# Lifetime gain of a DRAM cell capacitor from a half-supply plate

## Question

The capacitor of a DRAM cell lies between a storage node and a common plate. The node is at $V_{dd}$ for high data and at $0$ for low data. The node is high for a fraction $D$ of the time. Find the factor by which the dielectric lifetime changes when the plate is moved from ground to $V_{dd}/2$. Find also the duty above which the move pays, the best constant plate voltage, and the supply at which the half-supply plate gives back the whole gain. Evaluate the results for a model ZrO$_2$-based cell.

## Premises and conventions

The voltage across the dielectric is counted from plate to node,

$$V = V_{\text{node}} - V_p ,$$

where $V_p$ is the constant plate voltage, with $0\le V_p\le V_{dd}$. The supply, the data pattern and the dielectric are the same for each plate voltage. The following premises are used.

1. **Voltage acceleration.** Under a constant voltage $V$ the dielectric fails after the time
$$\tau(V)=\tau_0\,e^{-g|V|},\qquad g>0,\quad \tau_0>0 .$$
This law is taken to hold from $|V|=0$ to $|V|=V_{dd}$. Part (d) replaces it at $V=0$.
2. **Polarity independence.** The life depends on the magnitude $|V|$ and not on the sign of $V$.
3. **Additive damage.** Damage $S$ starts at $0$, grows at a rate $r$ set by the present voltage alone, and does not recover. Failure occurs when $S$ first reaches $1$.
4. **Two-level data.** The node is at one of its two levels at all times, and the time spent in transitions is set to zero. The pattern repeats with a period $P$, of which the node is high for $DP$ and low for $(1-D)P$, with $0\le D\le 1$.

The abbreviation

$$x=\frac{gV_{dd}}{2}$$

is used throughout. It has no dimension, because $g$ is an inverse voltage.

## Solution

### (a) From lifetime to damage rate

Under a constant voltage the rate $r(V)$ is constant by premise 3, so the damage after a time $t$ is $S=r(V)\,t$. By premise 1 it reaches $1$ at $t=\tau(V)$. Hence $r(V)\,\tau(V)=1$, and

$$r(V)=\frac{1}{\tau(V)}=\frac{e^{g|V|}}{\tau_0}.$$

By premise 3 the same rate applies while the voltage has the value $V$ during a changing pattern. The damage added in one period is therefore the sum of the high and the low part,

$$\Delta S = DP\,r(V_{dd}-V_p)+(1-D)P\,r(-V_p).$$

Division by $P$ gives the mean damage rate

$$\bar r(V_p)=\frac{1}{\tau_0}\left[D\,e^{g(V_{dd}-V_p)}+(1-D)\,e^{gV_p}\right].$$

The magnitudes have been resolved with $0\le V_p\le V_{dd}$: the high state has $|V|=V_{dd}-V_p$ and the low state has $|V|=V_p$.

### (b) Lifetime under a repeating pattern

After $n$ whole periods the damage is $S(nP)=nP\bar r$. Choose the integer $n\ge 0$ for which

$$nP\bar r<1\le (n+1)P\bar r .$$

Damage never decreases, so it first reaches $1$ at a time $t_f$ with $nP<t_f\le (n+1)P$. Division of the inequality by $\bar r$ shows that $1/\bar r$ lies in the same interval. Two points of an interval of length $P$ that is open at one end are less than $P$ apart:

$$\left|t_f-\frac{1}{\bar r}\right|<P .$$

In the limit in which $P\bar r$ tends to zero, the relative difference between $t_f$ and $1/\bar r$ tends to zero as well. The lifetime in this limit is

$$L(V_p)=\frac{1}{\bar r(V_p)} .$$

The order of high and low intervals within a period does not enter this result, since $\bar r$ contains the total times alone.

### (c) The two plates and their ratio

**Grounded plate.** With $V_p=0$ the high state puts $V_{dd}$ across the dielectric and the low state puts $0$ across it. The mean rate of part (a) becomes

$$\bar r(0)=\frac{D\,e^{gV_{dd}}+(1-D)}{\tau_0}=\frac{D\,e^{2x}+(1-D)}{\tau_0}.$$

The second term is the damage that premise 1 assigns to the unbiased dielectric, $r(0)=1/\tau_0$.

**Half-supply plate.** With $V_p=V_{dd}/2$ the voltage is $+V_{dd}/2$ for high data and $-V_{dd}/2$ for low data. By premise 2 both states have the same rate, so

$$\bar r\!\left(\tfrac{V_{dd}}{2}\right)=\frac{D\,e^{x}+(1-D)\,e^{x}}{\tau_0}=\frac{e^{x}}{\tau_0}.$$

The duty has cancelled. The lifetime with this plate is the same for each data pattern.

**Gain.** The factor by which the move multiplies the lifetime is

$$G=\frac{L(V_{dd}/2)}{L(0)}=\frac{\bar r(0)}{\bar r(V_{dd}/2)}=\frac{D\,e^{2x}+(1-D)}{e^{x}} .$$

Division term by term gives the result:

$$\boxed{\,G=D\,e^{gV_{dd}/2}+(1-D)\,e^{-gV_{dd}/2}\,}$$

The constant $\tau_0$ has cancelled, so the gain follows from $g$, $V_{dd}$ and $D$.

**Check at the ends of the duty range.** For $D=1$ the voltage magnitude falls from $V_{dd}$ to $V_{dd}/2$ at all times, and premise 1 gives directly $\tau(V_{dd}/2)/\tau(V_{dd})=e^{x}$. The boxed result agrees. For $D=0$ the magnitude rises from $0$ to $V_{dd}/2$, and premise 1 gives $\tau(V_{dd}/2)/\tau(0)=e^{-x}$. The boxed result agrees again. Between these ends $G$ is linear in $D$.

### (d) A dielectric that does not wear at zero voltage

Let premise 1 now be replaced at the single point $V=0$ by $r(0)=0$, while it is kept at $|V|=V_{dd}/2$ and $|V|=V_{dd}$. The low state then adds no damage with a grounded plate, and for $D>0$

$$\bar r_0(0)=\frac{D\,e^{2x}}{\tau_0}.$$

The rate with the half-supply plate is unchanged, because $V=0$ does not occur there. The gain becomes

$$G_0=\frac{D\,e^{2x}}{e^{x}}=D\,e^{gV_{dd}/2}.$$

The two premises about the unbiased dielectric thus lead to gains that differ by

$$G-G_0=(1-D)\,e^{-x},\qquad \frac{G-G_0}{G_0}=\frac{1-D}{D}\,e^{-2x}.$$

The single term $D\,e^{gV_{dd}/2}$ is the full gain under the premise $r(0)=0$. Under premise 1 as first stated it is the first of two terms.

### (e) The duty above which the move pays

The lifetime increases if $G>1$. With the boxed result this condition reads

$$D\left(e^{x}-e^{-x}\right)>1-e^{-x}.$$

Since $x>0$, the bracket is positive and may be divided out. Numerator and denominator are then multiplied by $e^{x}$:

$$D>\frac{1-e^{-x}}{e^{x}-e^{-x}}=\frac{e^{x}-1}{e^{2x}-1}.$$

The denominator factors as $(e^{x}-1)(e^{x}+1)$, so

$$D>D_c=\frac{1}{1+e^{x}} .$$

Below $D_c$ the added stress on low data outweighs the relief on high data, and the move shortens the life. Because $e^{x}>1$, the threshold $D_c$ is below one half. A cell with equal times in the two states therefore gains for each $g>0$.

Under the premise of part (d) the condition $G_0>1$ gives the threshold $e^{-x}$ instead. It is higher than $D_c$, since $1+e^{x}>e^{x}$.

### (f) The best constant plate voltage

Premise 1 is used again at all voltages from $0$ to $V_{dd}$, and $0<D<1$. The two terms in the bracket of $\bar r(V_p)$ are

$$a=D\,e^{g(V_{dd}-V_p)},\qquad b=(1-D)\,e^{gV_p}.$$

Their product does not depend on the plate voltage:

$$ab=D(1-D)\,e^{gV_{dd}} .$$

For positive $a$ and $b$ the inequality of arithmetic and geometric means states $a+b\ge 2\sqrt{ab}$, with equality if and only if $a=b$. Hence

$$\bar r(V_p)\ge\frac{2\sqrt{D(1-D)}\;e^{x}}{\tau_0}.$$

The condition $a=b$ is

$$D\,e^{g(V_{dd}-V_p)}=(1-D)\,e^{gV_p}.$$

Taking logarithms and solving for the plate voltage gives

$$V_p^{*}=\frac{V_{dd}}{2}+\frac{1}{2g}\ln\frac{D}{1-D}.$$

This value lies in the permitted range $0\le V_p\le V_{dd}$ if $|\ln[D/(1-D)]|\le gV_{dd}$. In that case the lifetime with the half-supply plate, relative to the longest one, is

$$\frac{L(V_{dd}/2)}{L(V_p^{*})}=2\sqrt{D(1-D)} .$$

For $D=1/2$ the logarithm vanishes and the ratio is $1$. The half-supply plate is then the best constant choice. For $D>1/2$ the best plate voltage moves up towards the level of the more frequent data, which lowers the voltage in the state that lasts longer.

### (g) The gain expressed as supply voltage

The gain can be spent on a higher supply. Let $V'$ be the supply at which a cell with its plate at $V'/2$ lives as long as the cell with a grounded plate and supply $V_{dd}$. Equal lifetimes mean equal mean rates:

$$e^{gV'/2}=D\,e^{gV_{dd}}+(1-D).$$

The logarithm gives

$$V'=\frac{2}{g}\ln\!\left[D\,e^{gV_{dd}}+1-D\right].$$

The bracket is a weighted mean of $e^{gV_{dd}}$ and $1$, so it is at most $e^{gV_{dd}}$. It follows that $V'\le 2V_{dd}$. The voltage across the dielectric, $V'/2$, therefore stays within the range in which premise 1 was stated.

The same equation can be written with the gain. Its right-hand side equals $G\,e^{x}$, so

$$V'=V_{dd}+\frac{2}{g}\ln G .$$

The supply can be raised if $G>1$, which is the condition of part (e).

### (h) Numerical illustration

The model is a ZrO$_2$-based cell with $V_{dd}$ = 1.1 V and $D$ = 0.5. Two parameters are assumed: the voltage acceleration $g$ = 10 V$^{-1}$ and the life under a constant voltage $V_{dd}$, $\tau(V_{dd})$ = 10⁷ s. The numbers below belong to this model.

**Exponent.** The half-supply exponent is $x=gV_{dd}/2$ = 5.50.

**Gain.** For equal times in the two states the boxed result reduces to

$$G=\tfrac12\left(e^{x}+e^{-x}\right)=\cosh x ,$$

and its value is $G$ = 122. The premise $r(0)=0$ of part (d) lowers it by the fraction 1.7 × 10⁻⁵ of $G_0$, so both premises about the unbiased dielectric give the same gain to three figures.

**Lifetimes.** From premise 1, $\tau_0=\tau(V_{dd})\,e^{2x}$. Inserting this into the rates of part (c) gives

$$L(0)=\frac{\tau(V_{dd})}{D+(1-D)e^{-2x}},\qquad L\!\left(\tfrac{V_{dd}}{2}\right)=\tau(V_{dd})\,e^{x}.$$

| Plate | Voltage magnitude, high data (V) | Voltage magnitude, low data (V) | Lifetime (s) |
|---|---|---|---|
| Ground | 1.1 | 0 | 2.00 × 10⁷ |
| Half supply | 0.550 | 0.550 | 2.45 × 10⁹ |

The ratio of the two lifetimes is the gain $G$.

**Threshold and best plate.** The move pays for a duty above $D_c$ = 0.00407, and the duty of the model cell exceeds this value. By part (f) its best constant plate voltage is $V_{dd}/2$ = 0.550 V.

The lifetime $L(V_p)$ is plotted against the plate voltage for three duties, with $V_{dd}$ = 1.1 V, $g$ = 10 V$^{-1}$ and $\tau(V_{dd})$ = 10⁷ s held fixed. The curves cross at $V_{dd}/2$, where the duty cancels, and the maximum moves to higher plate voltage as the duty rises. For $D$ = 0.001, which is below $D_c$, the lifetime is longer with the grounded plate than with the half-supply plate.

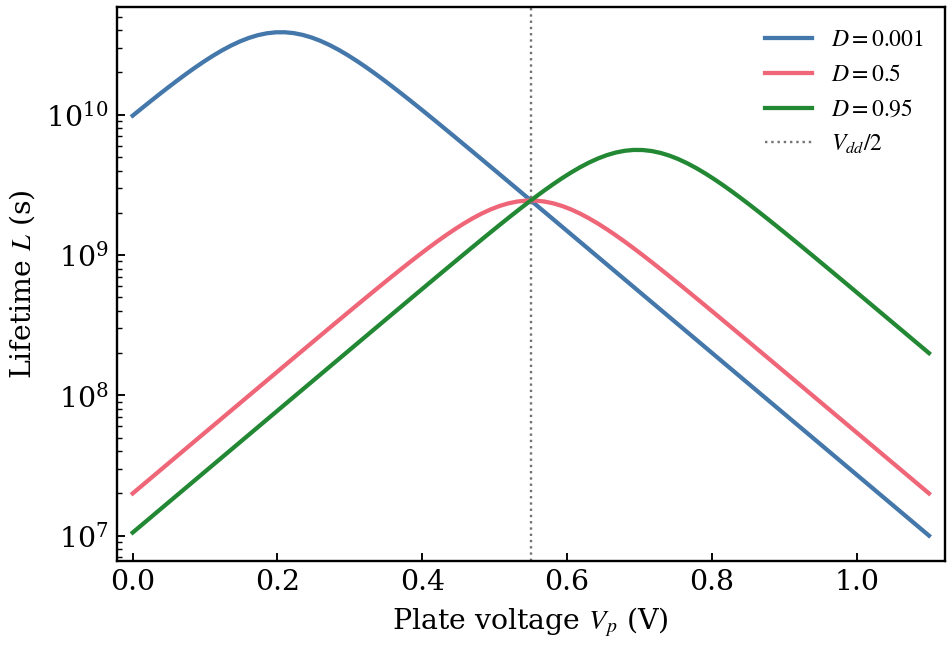

**Equal-life supply.** With the half-supply plate, the lifetime falls back to that of the grounded plate at a supply of $V'$ = 2.06 V.

**Dependence on the assumed acceleration.** At $D=1/2$ the relative change of $G$ per relative change of $g$ is

$$\frac{g}{G}\frac{\partial G}{\partial g}=x\tanh x ,$$

which is 5.50 here. To first order, a rise of $g$ by one percent raises the gain by 5.50 percent.

**Answer:** moving the plate from ground to half supply multiplies the lifetime of the model cell by 122.